# Voronoi integral and trapezoid contributions to the critical area

The average critical area for shorts is an integral over the layout of $r_0^2/(2r_c^2)$, where $r_c$ is the local critical radius. For square defects and axis-parallel wiring, this integral splits into trapezoids with closed contributions. Two derivations follow. The first fixes the place of a defect and averages over its size. The second fixes the size, follows the growth of the critical region, and averages last.

## Conventions and statement

A defect is a closed square of extra metal with sides parallel to the $x$ and $y$ axes. Its radius $r$ is half its side. The density of radii, normalised to one, is

$$
D(r)=\begin{cases} r/r_0^2, & 0<r<r_0,\\[2pt] r_0^2/r^3, & r\ge r_0 .\end{cases}
$$

Each branch carries probability $1/2$. For $\rho\ge r_0$ the probability of a radius of at least $\rho$ is

$$
S(\rho)=\int_\rho^\infty \frac{r_0^2}{r^3}\,dr=\frac{r_0^2}{2\rho^2}. \tag{1}
$$

The layout consists of at least two nets. Each net is a finite union of closed axis-parallel rectangles, which may extend to infinity in one direction. Different nets are separated by at least $s>0$ in the maximum norm, in which the distance between two points is $\max(|\Delta x|,|\Delta y|)$. A defect causes a short when it touches two different nets. Defects are counted by their centres, which lie in a bounded polygonal window $W$ of area $|W|$.

A square of radius $r$ centred at $p$ touches a net when the maximum-norm distance from $p$ to that net is at most $r$. The critical radius $r_c(p)$, the smallest radius that causes a short at $p$, is therefore the second smallest of the distances from $p$ to the nets. If $d_A$ and $d_B$ are the distances to two nets, the triangle inequality gives $d_A+d_B\ge s$. The larger of the two is then at least $s/2$, so $r_c\ge s/2$ everywhere. The premise

$$
r_0\le s/2
$$

ensures $r_c\ge r_0$, and the lower branch of $D$ plays no part in what follows.

Let $A(r)$ be the area of the set of points in $W$ with $r_c\le r$. The average critical area is

$$
C=\int_0^\infty A(r)\,D(r)\,dr .
$$

The first result is

$$
C=\int_W \frac{r_0^2}{2\,r_c(x,y)^2}\,dx\,dy . \tag{2}
$$

For the second result, consider the distance from $(x,y)$ to the rectangle $[x_1,x_2]\times[y_1,y_2]$:

$$
\max(0,\;x_1-x,\;x-x_2,\;y_1-y,\;y-y_2).
$$

Each positive entry is the perpendicular distance to the line through one side. Since $r_c$ is positive and is selected from finitely many such entries, $W$ divides into polygonal cells. In each cell $r_c=t$, where $t$ is the distance to the line through one governing edge. These are the cells of the second-order Voronoi diagram, subdivided by governing edge.

Cut each cell by lines parallel to its governing edge through all its vertices. Between neighbouring cuts, each connected piece is bounded by two straight sides, so its length parallel to the edge is a linear function $a+bt$. Either coefficient may be negative, provided that $a+bt\ge0$ on the slice. A slice $T$ with $t_1\le t\le t_2$ contributes

$$
C_T=\frac{r_0^2}{2}\left[a\left(\frac1{t_1}-\frac1{t_2}\right)+b\ln\frac{t_2}{t_1}\right]. \tag{3}
$$

## First derivation: fix the place

Write the critical area as an integral of an indicator function. Let $\mathbf 1[r\ge r_c(x,y)]$ be one when the inequality holds and zero otherwise. Then

$$
A(r)=\int_W \mathbf 1[r\ge r_c(x,y)]\,dx\,dy ,
$$

and therefore

$$
C=\int_0^\infty D(r)\int_W \mathbf 1[r\ge r_c(x,y)]\,dx\,dy\,dr .
$$

The integrand is nonnegative and measurable, so Tonelli's theorem permits the exchange of the two integrations:

$$
C=\int_W\left[\int_{r_c(x,y)}^\infty D(r)\,dr\right]dx\,dy .
$$

The inner integral is the probability that a defect centred at $(x,y)$ is large enough to cause a short. Since $r_c\ge r_0$, equation (1) gives its value as $r_0^2/(2r_c^2)$. This proves (2).

Now restrict the layout integral to one slice. Choose one coordinate along the governing edge and the other, $t$, perpendicular to it. These coordinates are orthonormal, so the area element is the product of their increments. The integrand depends on $t$ alone, and integration along the edge supplies the factor $a+bt$:

$$
C_T=\frac{r_0^2}{2}\int_{t_1}^{t_2}\frac{a+bt}{t^2}\,dt
=\frac{r_0^2}{2}\left[-\frac at+b\ln t\right]_{t_1}^{t_2}.
$$

Insertion of the limits gives (3). The constant part of the length produces the difference of inverse distances, and the linear part produces the logarithm.

## Second derivation: fix the size

This route keeps the size integral outermost and does not exchange integrations.

**The layout integral.** The distances to the nets are continuous functions of position, so $r_c$ is bounded on the bounded window. Choose levels

$$
r_0\le\rho_0<\rho_1<\cdots<\rho_n
$$

that enclose all values of $r_c$ in $W$. Let band $W_k$ contain the points with $\rho_{k-1}<r_c\le\rho_k$, and assign points with $r_c=\rho_0$ to the first band.

Let $A_k(r)$ be the part of $A(r)$ inside $W_k$, and let $C_k$ be its average over defect sizes. For $r<\rho_{k-1}$ no point of the band is critical, so $A_k(r)=0$. For $r\ge\rho_k$ the whole band is critical, so $A_k(r)=|W_k|$. Between these radii $A_k$ lies between zero and $|W_k|$. Integration with the density $D$ yields

$$
|W_k|\,S(\rho_k)\le C_k\le |W_k|\,S(\rho_{k-1}).
$$

The function $S$ decreases with its argument. The integral of $S(r_c)$ over $W_k$ therefore obeys the same two bounds. Summation over the finite set of bands gives

$$
\left|C-\int_W S(r_c)\,dx\,dy\right|
\le\sum_{k=1}^n |W_k|\,[S(\rho_{k-1})-S(\rho_k)]
\le |W|\max_k\,[S(\rho_{k-1})-S(\rho_k)] .
$$

Since $S$ is continuous on the closed interval of levels, refinement makes the last maximum as small as desired. The left side does not depend on the levels and must vanish. With $S(r_c)=r_0^2/(2r_c^2)$, this is (2).

**The trapezoid.** Return to the definition of $C$ and follow the critical area inside one slice as the defect grows. The critical part at radius $r$ consists of the points with $t\le r$. Its area is

$$
A_T(r)=\begin{cases}
0, & r<t_1,\\
a(r-t_1)+\dfrac b2(r^2-t_1^2), & t_1\le r\le t_2,\\
|T|, & r>t_2,
\end{cases}
$$

where

$$
|T|=a(t_2-t_1)+\frac b2(t_2^2-t_1^2).
$$

The size average has a growing part and a saturated part:

$$
C_T=r_0^2\int_{t_1}^{t_2}\frac{a(r-t_1)+\frac b2(r^2-t_1^2)}{r^3}\,dr+\frac{r_0^2\,|T|}{2t_2^2}.
$$

In the growing part, the coefficient of $a r_0^2$ is

$$
\int_{t_1}^{t_2}\left(\frac1{r^2}-\frac{t_1}{r^3}\right)dr
=\frac1{2t_1}-\frac1{t_2}+\frac{t_1}{2t_2^2},
$$

and the coefficient of $b r_0^2$ is

$$
\frac12\int_{t_1}^{t_2}\left(\frac1r-\frac{t_1^2}{r^3}\right)dr
=\frac12\ln\frac{t_2}{t_1}-\frac14+\frac{t_1^2}{4t_2^2}.
$$

The saturated part adds the respective coefficients

$$
\frac1{2t_2}-\frac{t_1}{2t_2^2},\qquad
\frac14-\frac{t_1^2}{4t_2^2}.
$$

The terms in $t_1/t_2^2$ cancel in the first pair. In the second pair, all terms except the logarithm cancel. The sum is

$$
C_T=r_0^2\left[\frac a2\left(\frac1{t_1}-\frac1{t_2}\right)+\frac b2\ln\frac{t_2}{t_1}\right],
$$

which is (3).

## Staggered line ends in a routing channel

Two metal lines of width $w$ enter a channel from opposite sides on neighbouring tracks. Their ends are staggered so that the lines run beside each other over a length $\ell>0$ at spacing $s$:

$$
\begin{aligned}
\text{line A:}&\quad x\le\ell,\quad -w\le y\le0,\\
\text{line B:}&\quad x\ge0,\quad s\le y\le s+w .
\end{aligned}
$$

With $q=s+w$, the window is $-q\le x\le\ell+q$, $-w\le y\le q$. It covers both tracks and the gap. The distances to the two lines are

$$
d_A=\max(0,x-\ell,y,-w-y),\qquad d_B=\max(0,-x,s-y,y-s-w).
$$

The critical radius is the larger distance. The entry $-w-y$ is smaller than $s-y$, and $y-s-w$ is smaller than $y$. Zero is also superseded, because $y$ and $s-y$ have the positive sum $s$. Hence

$$
r_c=\max(x-\ell,\,-x,\,y,\,s-y).
$$

There are four Voronoi cells. Where $r_c=y=t$, the remaining inequalities give $-t\le x\le\ell+t$, so the slice length is $\ell+2t$. The governing edge is the upper side of line A, extended as a straight line. The lower side of line B gives a congruent cell. Where $r_c=x-\ell=t$, the inequalities give $s-t\le y\le t$, so the length is $2t-s$. This cell is governed by the end of line A, and the end of line B gives its congruent partner. In all four cells $t$ runs from $s/2$ to $q$.

The model takes $s=90$ nm, $w=90$ nm and $\ell=240$ nm. The characteristic defect radius is assumed to be $r_0=30$ nm, which lies below $s/2=45$ nm as the premise requires.

| Governing edge | Cells | $a$ | $b$ | Contribution per cell (nm²) |
|---|---:|---:|---:|---:|
| long side | 2 | $\ell$ | 2 | 3050 |
| line end | 2 | $-s$ | 2 | 573 |

Addition of the four contributions gives

$$
C=r_0^2\left[(\ell-s)\left(\frac2s-\frac1q\right)+4\ln\frac{2q}{s}\right]. \tag{4}
$$

For the model channel, $C=7240$ nm². The window area is $|W|=(\ell+2q)(2q-s)=1.62 \times 10^{5}$ nm². The ratio $C/|W|=0.0447$ is the probability that a defect with its centre uniformly distributed over the window causes a short.

The size-first route checks the assembly of the cells. The condition $r_c\le r$ selects a rectangle of area

$$
A(r)=(\ell+2r)(2r-s),\qquad s/2\le r\le q,
$$

and $A(r)=|W|$ for larger $r$. Its derivative,

$$
A'(r)=2(\ell+2r)+2(2r-s),
$$

is the sum of the four slice lengths at $t=r$. The size average of this $A(r)$ reproduces (4).

If the overlap is lengthened while $s$, $w$ and $r_0$ stay fixed, and the window lengthens with it, (4) gives

$$
\frac{\partial C}{\partial\ell}=r_0^2\left(\frac2s-\frac1q\right),
$$

or 15 nm² per nanometre of overlap. If instead the lines stay fixed, no further nets are present, and the window is enlarged to $-q\le x\le\ell+q$, $s-q\le y\le q$ with $q>s+w$, the expression for $r_c$ and the slice lengths keep their form. Equation (4) then holds with this $q$, and its logarithm grows without bound as $q$ increases. Over the whole plane, the critical area of this isolated pair is therefore infinite.

How quickly does the critical area of the isolated pair grow as the window is enlarged? The plot shows $C$ from (4) and its two parts against $q$, starting at $q=s+w$, with $s=90$ nm, $w=90$ nm, $\ell=240$ nm and $r_0=30$ nm held fixed. On the logarithmic axis $C$ approaches a straight line that gains 8290 nm² for each tenfold increase in $q$, and the long sides and the line ends come to share this growth equally.

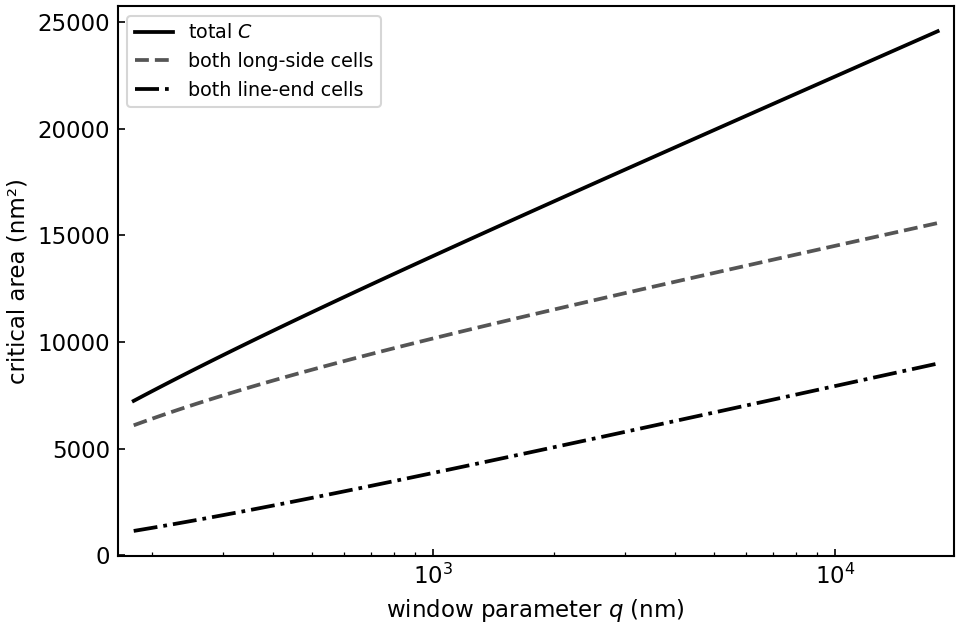

## What each route assumes

Both routes use the stated inverse-cube tail and the premise $r_c\ge r_0$. Formula (3) further requires the critical radius to equal the perpendicular distance $t$; square defects aligned with the axes and axis-parallel edges ensure this. It also requires $0<t_1<t_2$ and a length linear in $t$ throughout the slice.

The place-first route assumes that the indicator function is measurable and uses Tonelli's theorem. Its proof of (2) does not need a bounded window: both sides may then be infinite. The Voronoi partition enters after (2), when the layout integral is evaluated.

The size-first route assumes a window of finite area on which $r_c$ is bounded. It uses the additivity of area over finitely many bands, together with the monotonicity and continuity of $S$. Its proof of (3) needs the area swept inside the slice at every defect radius, including the saturated area beyond $t_2$, but does not use (2).